# Where does a honeycomb network fall apart when its bonds are cut at random?

**Question.** I model a graphene-like sheet as an infinite honeycomb lattice whose bonds are removed independently. I have seen it stated that an infinite connected piece survives if and only if the fraction of bonds kept exceeds $1-2\sin(\pi/18)$, and that this follows from duality and a "star-triangle" replacement. How does the proof go, and how do the square-lattice bonds and triangular-lattice sites fit in? As a concrete case, suppose a fraction 0.30 of the bonds is already gone. How much more can be cut?

---

**Answer.** The plan is to find probabilities at which a lattice and its dual are statistically the same as far as infinite clusters are concerned. Neither can then have an infinite cluster, and a short argument shows that such a point is the threshold.

## 1. Conventions and premises

Each bond is open (kept) or closed (removed), independently of the others. Bonds of one direction share one open probability, strictly between 0 and 1. I write $p_i$ for bond direction $i$ on the square or triangular lattice, $r_i$ on the honeycomb lattice, and $p$ or $r$ for the whole set. A cluster is a maximal set of sites joined by open bonds. A lattice *percolates* if it has an infinite cluster with probability 1. By Kolmogorov's zero-one law, the alternative is that it has one with probability 0.

The **dual lattice** has one site in each face of the original lattice and one dual bond across each original bond. The convention for its state is:

> a dual bond is open exactly when the original bond it crosses is closed.

Dual bonds are therefore independent, with open probabilities $1-p_i$. The dual of a square lattice is a square lattice, and the dual of a triangular lattice is a honeycomb lattice.

Three facts about these independent models are used.

* **Monotonicity.** Give each bond a uniform random number in $(0,1)$ and call it open if that number is below its open probability. Raising probabilities then adds open bonds and removes none, so it cannot destroy percolation.
* **Sharpness** (theorem of Menshikov and of Aizenman and Barsky). On the square or triangular lattice, let $p_i(s)=1-(1-p_i)^s$. If the lattice does not percolate at some $s>1$, then at $s=1$ the probability that a given site is connected to distance $n$ is at most $Ce^{-cn}$, with positive constants $C$ and $c$.
* **Non-coexistence** (Sheffield's theorem, for planar, doubly periodic lattices with periodic probabilities). A lattice and its dual do not both percolate.

## 2. A criterion for the threshold

Let the original lattice be square or triangular. Write $p<p^*$ when the inequality holds for every direction.

**Claim.** Suppose that at $p^*$ neither the lattice nor its dual percolates. Then

* for $p<p^*$ the lattice does not percolate and the dual does;
* for $p>p^*$ the lattice percolates and the dual does not.

**Proof for $p<p^*$.** Monotonicity says that the lattice does not percolate at $p$. For $s$ slightly above 1 we still have $p(s)<p^*$, so it does not percolate at $p(s)$ either. Sharpness then gives the bound $Ce^{-cn}$ at $p$.

Now take the finite connected set $B_K$ of dual sites whose faces touch the disc of radius $K$ about an original site, the origin. Suppose no site of $B_K$ lies in an infinite dual cluster. Then $B_K$, together with every dual site joined to it by open dual bonds, is a finite connected set. All dual bonds leaving this set are closed, so the original bonds they cross are open. Those original bonds contain an open circuit surrounding $B_K$.

Consider the straight row of original bonds through the origin. The circuit cannot cross a bond between its ends, so it meets the right half of the row at a site. That site is at some distance $n\ge K$ from the origin, in units of the bond length. The circuit also meets the left half of the row, so this site is connected to distance at least $n$. Summing over its possible positions,

$$P(\text{open circuit around }B_K)\le\sum_{n\ge K}Ce^{-cn}=\frac{Ce^{-cK}}{1-e^{-c}} .$$

For large $K$ the right side is below 1. With positive probability there is then no such circuit, and some site of $B_K$ lies in an infinite dual cluster. By the zero-one law the dual percolates.

**Proof for $p>p^*$.** The dual probabilities $1-p_i$ are below $1-p_i^*$, so by monotonicity the dual does not percolate. Suppose that the lattice did not percolate at $p$ either. Choose $m$ with $p^*<m<p$. The argument just given, with $p$ in the role of $p^*$ and $m$ in the role of $p$, used nothing but the absence of percolation on the original lattice at the upper point. It shows that the dual percolates at $m$. But the dual probabilities at $m$ are below those at $p^*$, where the dual does not percolate. This contradiction proves the claim. $\square$

It remains to find points $p^*$.

## 3. Square bonds: self-duality

Let horizontal bonds be open with probability $p_1$ and vertical bonds with probability $p_2$. A dual bond is perpendicular to the bond it crosses. On the dual square lattice, horizontal bonds therefore have probability $1-p_2$ and vertical bonds $1-p_1$.

If $p_1+p_2=1$, these are $p_1$ and $p_2$ again. The lattice and its dual are then statistically identical, so either both percolate or neither does. Non-coexistence excludes the first case, and every point of this line is a valid $p^*$.

If $p_1+p_2<1$, moving $p$ straight towards $(1,1)$ raises both probabilities and reaches the line. If $p_1+p_2>1$, moving straight towards $(0,0)$ lowers both and reaches it. The criterion therefore applies on each side, and the threshold is

$$\boxed{p_1+p_2=1}\qquad\text{(square bonds)},$$

which is $p_c=1/2$ when the two directions are equal.

## 4. Triangular sites: self-matching

Now let the sites of the triangular lattice be open with probability $p$, and let clusters consist of neighbouring open sites. The role of the dual is played by the *closed* sites on the matching lattice, obtained by adding all diagonals to every face. Triangular faces have no diagonals, so the triangular lattice is its own matching lattice.

Sharpness (with "some $s>1$" replaced by "some larger $p$") and non-coexistence (for open and closed clusters) hold here as well. The circuit argument also carries over. Since all faces are triangles, successive sites met on a walk around the outside of a finite closed cluster are neighbours, and these sites are open. They contain an open circuit. The proof in section 2 then applies with closed sites in place of open dual bonds.

At $p=1/2$ open and closed sites have the same statistics. They cannot both percolate, so neither does, and the criterion gives

$$\boxed{p_c=\tfrac12}\qquad\text{(triangular sites)}.$$

## 5. Triangular bonds: duality is not enough

The dual of the triangular lattice at $p_i$ is a honeycomb lattice at $1-p_i$. These are different lattices, so duality relates two thresholds without fixing either. A second relation between them is needed.

### The star-triangle replacement

Take an upward-pointing triangle with corners 1, 2, 3. Let $p_i$ be the open probability of the side *opposite* corner $i$. Replace its three sides by a star: a new site at the centre, with an arm to each corner $i$ that is open with probability $r_i$.

What the rest of the lattice can notice is which corners are joined inside the triangle. There are five possibilities: none joined, one of three pairs joined with the third corner apart, or all joined.

*Triangle.* All three corners are joined when at least two sides are open:

$$P_\triangle(\text{all})=p_1p_2p_3+\big[p_1p_2(1-p_3)+p_2p_3(1-p_1)+p_3p_1(1-p_2)\big]$$
$$=p_1p_2+p_2p_3+p_3p_1-2p_1p_2p_3 .$$

Corners 2 and 3 are joined with corner 1 apart when side 1 alone is open:

$$P_\triangle(23)=p_1(1-p_2)(1-p_3).$$

*Star.* All three corners are joined when all arms are open, and the pair 2, 3 is joined with corner 1 apart when arm 1 alone is closed:

$$P_\star(\text{all})=r_1r_2r_3,\qquad P_\star(23)=(1-r_1)\,r_2r_3 .$$

Now choose $r_i=1-p_i$, the probabilities that duality supplies. Then

$$P_\star(23)=p_1(1-p_2)(1-p_3)=P_\triangle(23),$$

and the other two pairs agree by relabelling. For the fully joined pattern,

$$P_\star(\text{all})=(1-p_1)(1-p_2)(1-p_3)$$
$$=1-(p_1+p_2+p_3)+(p_1p_2+p_2p_3+p_3p_1)-p_1p_2p_3 .$$

Subtracting, the pair products cancel:

$$P_\triangle(\text{all})-P_\star(\text{all})=p_1+p_2+p_3-p_1p_2p_3-1\equiv f(p).$$

So if $f(p)=0$, four of the five probabilities agree. The fifth, for no corners joined, agrees because each set of five sums to 1.

### Replacing every upward triangle

Each bond of the triangular lattice is a side of exactly one upward triangle. Replacing all upward triangles by stars therefore uses every bond once and produces a honeycomb lattice, whose sites are the old sites and the new centres.

Let $f(p)=0$ and $r_i=1-p_i$. The joining patterns in different triangles are independent and have the same probabilities before and after the replacement. Connections among the old sites thus have the same joint statistics on both lattices. Each new centre has old sites as its three neighbours, so an infinite honeycomb cluster contains infinitely many old sites. Hence the triangular lattice percolates if and only if the star-built honeycomb does.

This honeycomb is also a copy of the dual. The arm to corner $i$ is perpendicular to side $i$, and so is the dual bond crossing side $i$. Both have open probability $1-p_i$. A translation taking the centres of upward triangles to centres of downward triangles maps the star-built honeycomb onto the dual honeycomb, with matching directions and probabilities.

Therefore, on the surface $f(p)=0$,

$$\text{triangular lattice percolates}\iff\text{its dual percolates}.$$

Non-coexistence rules out both, so neither percolates. Every point of the surface is a valid $p^*$.

### The critical surface

At $(0,0,0)$ we have $f=-1$, and at $(1,1,1)$ we have $f=1$. From a point with $f<0$, a straight move towards $(1,1,1)$ raises all three probabilities and meets $f=0$ by continuity. From a point with $f>0$, a straight move towards $(0,0,0)$ lowers all three and also meets $f=0$. The criterion then says that the triangular lattice percolates for $f>0$ and does not for $f\le0$:

$$\boxed{p_1+p_2+p_3-p_1p_2p_3=1}\qquad\text{(triangular bonds)}.$$

The same criterion says that the dual honeycomb percolates for $f<0$ and does not for $f\ge0$. Substituting $p_i=1-r_i$ gives

$$f=1-(r_1r_2+r_2r_3+r_3r_1)+r_1r_2r_3 ,$$

so the honeycomb threshold is

$$\boxed{r_1r_2+r_2r_3+r_3r_1-r_1r_2r_3=1}\qquad\text{(honeycomb bonds)},$$

with percolation when the left side exceeds 1.

## 6. Equal probabilities: solving the cubic

For $p_1=p_2=p_3=p$ the triangular condition becomes

$$3p-p^3=1 .$$

The left side has derivative $3(1-p^2)>0$ for $0<p<1$ and rises from 0 to 2, so there is one root in this interval. Put $p=2\sin\varphi$ and use $\sin3\varphi=3\sin\varphi-4\sin^3\varphi$:

$$3p-p^3=6\sin\varphi-8\sin^3\varphi=2\sin3\varphi=1 .$$

Thus $\sin3\varphi=1/2$. The choice $3\varphi=\pi/6$ gives $\varphi=\pi/18$. Since $0<\pi/18<\pi/6$, the value $2\sin(\pi/18)$ lies between 0 and 1 and is the required root:

$$\boxed{p_c^{\text{tri}}=2\sin\frac{\pi}{18}},\qquad \boxed{r_c^{\text{hon}}=1-2\sin\frac{\pi}{18}} .$$

Numerically these are 0.3473 for triangular bonds and 0.6527 for honeycomb bonds. At $r_c^{\text{hon}}$ itself there is no infinite cluster, because $f=0$ there. This confirms the "if and only if" in your question.

The two curves cross only once, at $p=2\sin(\pi/18)$, or 0.3473, and there the star reproduces the triangle exactly. They show the probability that all three corners are joined, for a triangle with equal side probabilities $p$ and for a star whose arms are open with probability $1-p$.

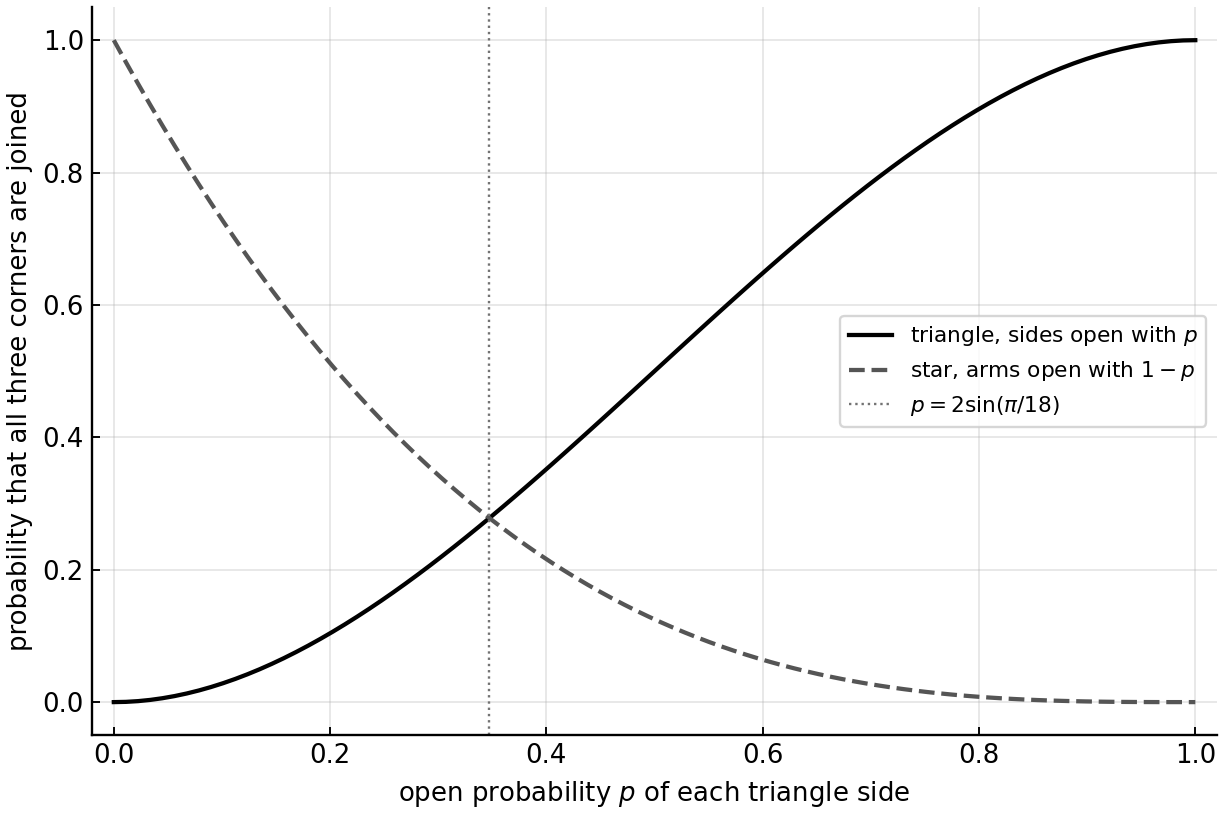

## 7. Your diluted honeycomb sheet

Take the infinite model sheet with equal, independent removal probability $x$ for every bond, so $r=1-x$. It keeps an infinite connected piece if and only if

$$x<x_c=1-r_c^{\text{hon}}=2\sin\frac{\pi}{18},$$

that is, as long as the removed fraction is below 0.3473. Your sheet, with $x_0=$ 0.30, is still on the connected side.

Suppose a second pass removes each *surviving* bond independently with probability $y$. A bond survives both passes with probability $(1-x_0)(1-y)$. Setting this equal to $r_c^{\text{hon}}$ gives

$$y_c=1-\frac{r_c^{\text{hon}}}{1-x_0},$$

which is 0.0676. Cutting this fraction of the remaining bonds destroys the infinite piece, while any smaller fraction leaves one.

To turn this into a count per area, let the model sheet have an assumed bond length $d$ of 0.15 nm. A regular hexagon of side $d$ has area $3\sqrt3\,d^2/2$. It has six sides, each shared by two hexagons, hence three bonds per hexagon. The bond density of the intact sheet is

$$n_b=\frac{3}{3\sqrt3\,d^2/2}=\frac{2}{\sqrt3\,d^2},$$

or 51.3 bonds per nm². The mean number of further cuts that brings the sheet to its threshold is

$$\Delta n=y_c(1-x_0)\,n_b=(x_c-x_0)\,n_b ,$$

which is 2.43 per nm². The critical fractions follow from the lattice geometry and independent removal, while the two densities also depend on the assumed bond length.